# How do I split the tetragonal strain of PbTiO₃ into symmetry-adapted parts?

## Question

I describe tetragonal PbTiO₃ as a homogeneously strained cubic lattice whose point group is $m\bar{3}m$. The compiled lattice constants (Wikipedia, 300 K) are

- $a$ = 3.904 Å,
- $c$ = 4.152 Å.

The axes $x,y,z$ run along the cube edges of the parent, and the long axis $c$ lies along $z$. With the Voigt components $e_1=\varepsilon_{11}$, $e_2=\varepsilon_{22}$, $e_3=\varepsilon_{33}$, $e_4=2\varepsilon_{23}$, $e_5=2\varepsilon_{13}$, $e_6=2\varepsilon_{12}$, my notes define

$$e_a=e_1+e_2+e_3,\qquad e_o=e_1-e_2,\qquad e_t=\frac{2e_3-e_1-e_2}{\sqrt3},$$

and keep $e_4,e_5,e_6$ as they are. I would like to know:

1. Why are these the right combinations, and how does $\varepsilon_{ij}\varepsilon_{ij}$ read in them?
2. What are their values for PbTiO₃ if the cubic parent has the same cell volume as the tetragonal cell?
3. My notes also give the shorthand $e_t\approx(2/\sqrt3)(c/a-1)$. How do the parent edge and the strain measure enter?
4. What changes if the long axis lies along $x$ or $y$, and what is left when all three orientations are averaged with equal weight?
5. For a rhombohedral pseudocubic cell the notes say $e_4=e_5=e_6\approx\cos\alpha$. Where does that come from? As a model, take an assumed cell edge $b$ = 4.02 Å, an assumed angle $\alpha$ = 89.5° between the edges, and an assumed parent edge $b_0$ = 4.00 Å.

## Answer

With the equal-volume parent, the tetragonal distortion has $e_t$ = 0.0719 and $e_a$ = 0.00127, while $e_o=e_4=e_5=e_6=0$. The derivation starts from the lattice vectors, so that it serves the rhombohedral cell too.

### From lattice vectors to strain

Let the parent have edge $a_0$ and edge vectors $a_0\hat{\mathbf x}_i$. The deformation gradient $F$ carries them to the vectors $\mathbf a_i$ of the distorted cell, so $F\hat{\mathbf x}_i=\mathbf a_i/a_0$. Then

$$C_{ij}=(F^{T}F)_{ij}=\frac{\mathbf a_i\cdot\mathbf a_j}{a_0^2}.$$

$C$ contains lengths and angles, and a rigid rotation of the cell drops out of it. I take the positive square root $U=\sqrt C$ and define the strain as

$$\varepsilon=U-1 .$$

This is the Biot strain. Its eigenvalues are the relative length changes along the principal axes.

For the tetragonal cell, $C$ is diagonal with entries $a^2/a_0^2$, $a^2/a_0^2$, $c^2/a_0^2$. Hence

$$e_1=e_2=\frac{a}{a_0}-1,\qquad e_3=\frac{c}{a_0}-1,\qquad e_4=e_5=e_6=0 .$$

### 1. Why these combinations

A symmetry operation $R$ of the parent acts on the strain as $\varepsilon\to R\varepsilon R^{T}$. Inversion, $R=-1$, leaves $\varepsilon$ unchanged, so every part of the strain is even (label $g$), and the rotations suffice for the rest.

On the six-dimensional space of symmetric tensors, the character of a rotation is

$$\chi(R)=\tfrac12\left[(\operatorname{tr}R)^2+\operatorname{tr}(R^2)\right].$$

Using $\operatorname{tr}R=1+2\cos\theta$ for a rotation by $\theta$, one finds:

| | $E$ | $8C_3$ | $3C_2$ | $6C_4$ | $6C_2'$ |
|---|---|---|---|---|---|
| strain, $\chi$ | 6 | 0 | 2 | 0 | 2 |
| $A_1$ | 1 | 1 | 1 | 1 | 1 |
| $E$ | 2 | −1 | 2 | 0 | 0 |
| $T_2$ | 3 | 0 | −1 | −1 | 1 |

The last three rows add up to the first. Since characters fix a representation up to equivalence,

$$\text{strain}=A_{1g}\oplus E_g\oplus T_{2g},$$

with each part occurring once.

It remains to find which components belong to which part. Every operation of $m\bar3m$ permutes the cube axes, up to signs. It therefore turns diagonal tensors into diagonal ones and off-diagonal tensors into off-diagonal ones. It also preserves the trace. This gives three invariant subspaces:

- multiples of the unit tensor, with one dimension and amplitude $e_a$;
- traceless diagonal tensors, with two dimensions and amplitudes $e_o,e_t$;
- off-diagonal tensors, with three dimensions and amplitudes $e_4,e_5,e_6$.

The unit tensor is invariant, so the first subspace is $A_{1g}$. The remaining parts have dimensions two and three, so the second subspace is $E_g$ and the third is $T_{2g}$.

To get the norm, invert the definitions:

$$e_1=\frac{e_a}{3}+\frac{e_o}{2}-\frac{e_t}{2\sqrt3},\qquad
e_2=\frac{e_a}{3}-\frac{e_o}{2}-\frac{e_t}{2\sqrt3},\qquad
e_3=\frac{e_a}{3}+\frac{e_t}{\sqrt3}.$$

Square and add. The cross terms with $e_a$ cancel because the other terms sum to zero over the three lines. The terms in $e_oe_t$ cancel between the first two lines. The coefficient of $e_t^2$ is $1/12+1/12+1/3=1/2$, and that of $e_o^2$ is $1/4+1/4=1/2$.

Each off-diagonal component appears twice in the double sum, and $2\varepsilon_{23}^2=2(e_4/2)^2=e_4^2/2$. Altogether,

$$\boxed{\;\varepsilon_{ij}\varepsilon_{ij}=\frac{e_a^2}{3}+\frac{e_o^2+e_t^2}{2}+\frac{e_4^2+e_5^2+e_6^2}{2}\;}$$

with summation over $i$ and $j$. This is an algebraic identity, so it holds for any symmetric tensor, whatever the size of its components.

### 2. Values for PbTiO₃

Equal cell volume means $a_0^3=a^2c$, so

$a_0=(a^2c)^{1/3}$ = [(3.904 Å)² × (4.152 Å)]$^{1/3}$ = 3.9850 Å.

The two distinct normal strains are

- $e_1=e_2$ = (3.904 Å)/(3.9850 Å) − 1 = −0.02032,
- $e_3$ = (4.152 Å)/(3.9850 Å) − 1 = 0.04191.

The units cancel in each ratio, and all strains are pure numbers. The symmetry-adapted amplitudes follow:

- $e_a=2e_1+e_3$ = 0.00127,
- $e_o=e_1-e_2=0$,
- $e_t=(2/\sqrt3)(e_3-e_1)$ = 0.0719.

As a check on the norm, the direct sum gives $2e_1^2+e_3^2$ = 0.0025826. The symmetry-adapted form has the two terms $e_a^2/3$ = 5.40 × 10⁻⁷ and $e_t^2/2$ = 0.0025820, which add up to the same value. The $A_{1g}$ part supplies 0.021 % of the squared strain, and the $E_g$ part supplies the rest.

**Why is $e_a$ not zero at equal volume?** The volume ratio is the determinant of $U$, whereas $e_a$ is the trace of $U-1$. For a diagonal $U$,

$$\frac{V}{V_0}=(1+e_1)(1+e_2)(1+e_3)=1+e_a+(e_1e_2+e_2e_3+e_3e_1)+e_1e_2e_3 .$$

Setting $V=V_0$ leaves

$$e_a=-(e_1e_2+e_2e_3+e_3e_1)-e_1e_2e_3 ,$$

which is of second order in the strains. With the values above, the right-hand side is again 0.00127. So $e_a$ equals the relative volume change to first order, and here the first-order part vanishes.

### 3. Parent edge and strain measure

**Parent edge.** For any $a_0$, the tetragonal cell has

$$e_a=\frac{2a+c}{a_0}-3,\qquad e_t=\frac{2}{\sqrt3}\,\frac{c-a}{a_0}.$$

The shorthand in your notes is the second formula with $a_0=a$. In that case $e_1=e_2=0$ and $e_3=c/a-1$. The two choices compare as follows:

| parent edge | $e_1=e_2$ | $e_3$ | $e_a$ | $e_t$ |
|---|---|---|---|---|
| $a_0=(a^2c)^{1/3}$ | −0.0203 | 0.0419 | 0.00127 | 0.0719 |
| $a_0=a$ | 0 | 0.0635 | 0.0635 | 0.0734 |

The shorthand value of $e_t$ is larger than the equal-volume value by the factor $(a^2c)^{1/3}/a=(c/a)^{1/3}$ = 1.021. In contrast, $e_a$ grows by a factor of 50. The reason is that $a_0$ rescales $e_t$, but it shifts $e_a$: a parent smaller than the equal-volume one turns part of the cell volume into dilatation. An $A_{1g}$ strain therefore has to be quoted together with its parent edge.

$a_0$ is varied in the plot of the Biot amplitudes $e_a$ and $e_t$, with the tetragonal cell held fixed at $a$ = 3.904 Å and $c$ = 4.152 Å. The curve of $e_t$ is almost flat, whereas $e_a$ falls steeply and changes sign close to the equal-volume edge.

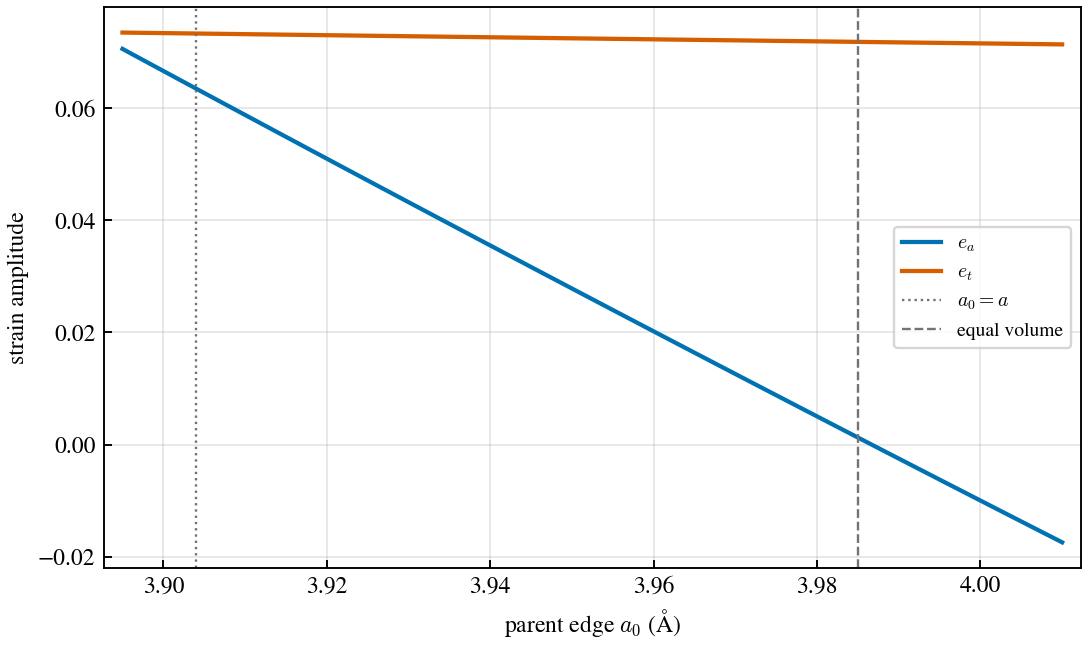

**Strain measure.** I compare the Biot strain, with principal values $\lambda-1$ for the principal stretches $\lambda$, with the Green–Lagrange strain $(\lambda^2-1)/2$ and the Hencky strain $\ln\lambda$, which both agree with it to first order in $\lambda-1$. The stretches are $\lambda_1=\lambda_2=a/a_0$ and $\lambda_3=c/a_0$. I keep $a_0^3=a^2c$ and write $\delta=c/a-1$. Then $a/a_0=(1+\delta)^{-1/3}$ and $c/a_0=(1+\delta)^{2/3}$, and expansion in $\delta$ gives the last column:

| measure | $e_a$ | $e_t$ | $(\sqrt3/2)\,e_t$ to second order |
|---|---|---|---|
| Biot, $\lambda-1$ | 0.00127 | 0.0719 | $\delta-\delta^2/3$ |
| Green–Lagrange, $(\lambda^2-1)/2$ | 0.00256 | 0.0726 | $\delta-\delta^2/6$ |
| Hencky, $\ln\lambda$ | 0 | 0.0711 | $\delta-\delta^2/2$ |

All three reproduce the shorthand to first order in $\delta$ and part from it at second order.

The Hencky row has two exact properties. Its trace is $\ln(\lambda_1\lambda_2\lambda_3)=\ln(V/V_0)$, which vanishes at equal volume. Its tetragonal amplitude is

$$e_t^{\,\mathrm H}=\frac{2}{\sqrt3}\left(\ln\frac{c}{a_0}-\ln\frac{a}{a_0}\right)=\frac{2}{\sqrt3}\ln\frac ca ,$$

from which the parent edge has dropped out.

### 4. Long axis along $x$ or $y$

I return to the Biot strain and the equal-volume parent. Call the strain along the long axis $e_\parallel$, the strain across it $e_\perp$, and their difference

$\Delta=e_\parallel-e_\perp=(c-a)/a_0$ = (4.152 Å − 3.904 Å)/(3.9850 Å) = 0.0622.

Inserting the three possible orders of the normal strains into the definitions gives:

| long axis | $e_o$ | $e_t$ | $e_o$, value | $e_t$, value |
|---|---|---|---|---|
| $z$ | $0$ | $2\Delta/\sqrt3$ | 0 | 0.0719 |
| $x$ | $\Delta$ | $-\Delta/\sqrt3$ | 0.0622 | −0.0359 |
| $y$ | $-\Delta$ | $-\Delta/\sqrt3$ | −0.0622 | −0.0359 |

The amplitude $e_a=e_\parallel+2e_\perp$ is the same in all three rows, as it must be for an invariant.

In the plane with coordinates $(e_o,e_t)$, the three orientations lie at the corners of an equilateral triangle centred on the origin. The threefold rotation about $[111]$ shows why. It can be chosen to send $(e_1,e_2,e_3)$ to $(e_2,e_3,e_1)$, and then

$$e_o'=-\tfrac12e_o-\tfrac{\sqrt3}{2}e_t,\qquad e_t'=\tfrac{\sqrt3}{2}e_o-\tfrac12e_t .$$

This is a rotation of the plane by $2\pi/3$. It leaves

$$\sqrt{e_o^2+e_t^2}=\frac{2\Delta}{\sqrt3}$$

unchanged, which is 0.0719 for each orientation. The value of $e_t$ alone depends on the labelling of the axes: for a long axis along $x$ or $y$ it has the opposite sign and half the size. The length of the pair $(e_o,e_t)$ does not depend on the labels.

Adding the three rows gives zero for both $e_o$ and $e_t$. The equal-weight average of the three strain tensors is therefore $(e_a/3)$ times the unit tensor, with normal strains $e_a/3$ = 4.24 × 10⁻⁴. The average is cubic although each contribution is tetragonal.

### 5. The rhombohedral model cell

Now the three edges have equal length $b$ and enclose equal angles $\alpha$. With $\mathbf a_i\cdot\mathbf a_j=b^2\cos\alpha$ for $i\neq j$,

$$C=\left(\frac{b}{b_0}\right)^2\left[(1-\cos\alpha)\,1+\cos\alpha\,J\right],$$

where $J$ is the matrix with all entries equal to 1. $J$ multiplies $[111]$ by 3 and annihilates every vector perpendicular to it. The principal stretches along and across $[111]$ are therefore

$$\lambda_\parallel=\frac{b}{b_0}\sqrt{1+2\cos\alpha},\qquad \lambda_\perp=\frac{b}{b_0}\sqrt{1-\cos\alpha}.$$

Both are real and positive for $-1/2<\cos\alpha<1$. The projector on $[111]$ is $J/3$, so

$$U=\lambda_\perp 1+\frac{\lambda_\parallel-\lambda_\perp}{3}\,J .$$

Reading off the components of $\varepsilon=U-1$ gives $e_o=e_t=0$ and

$$e_a=\lambda_\parallel+2\lambda_\perp-3,\qquad
e_4=e_5=e_6=\frac23\left(\lambda_\parallel-\lambda_\perp\right).$$

The factor 2 in $e_4=2\varepsilon_{23}$ is included. Expanding the square roots for small $\cos\alpha$,

$$e_4=\frac{b}{b_0}\left(\cos\alpha-\frac{\cos^2\alpha}{4}+\dots\right),\qquad
e_a=3\left(\frac{b}{b_0}-1\right)-\frac34\,\frac{b}{b_0}\cos^2\alpha+\dots$$

To first order in $b/b_0-1$ and $\cos\alpha$, the edge length sets the $A_{1g}$ strain, and the angle sets the $T_{2g}$ strain with $e_4\approx\cos\alpha$. That is the rule in your notes.

For the assumed cell, $b/b_0$ = (4.02 Å)/(4.00 Å) = 1.005 and $\cos\alpha$ = 0.008727. The unexpanded formulas give

- $\lambda_\parallel$ = 1.0137 and $\lambda_\perp$ = 1.0006,
- $e_a$ = 0.0149,
- $e_4=e_5=e_6$ = 0.008751.

The angle is smaller than a right angle, so $\cos\alpha>0$ and $\lambda_\parallel>\lambda_\perp$: relative to the perpendicular directions, the cell is stretched along $[111]$. The sign of $e_4$ records this.

The norm provides the last check. From the principal strains, $(\lambda_\parallel-1)^2+2(\lambda_\perp-1)^2$ = 1.893 × 10⁻⁴. From the symmetry-adapted strains, $e_a^2/3+3e_4^2/2$ = 1.893 × 10⁻⁴.

### Result

For PbTiO₃ with its long axis along $z$ and an equal-volume cubic parent, the Biot strain is

$$e_t=\frac{2}{\sqrt3}\,\frac{c-a}{(a^2c)^{1/3}},\qquad e_a=\frac{2a+c}{(a^2c)^{1/3}}-3,\qquad e_o=e_4=e_5=e_6=0,$$

with $e_t$ = **0.0719** and $e_a$ = **0.00127**. The shorthand $(2/\sqrt3)(c/a-1)$ gives 0.0734, which is the value of $e_t$ for a parent of edge $a$.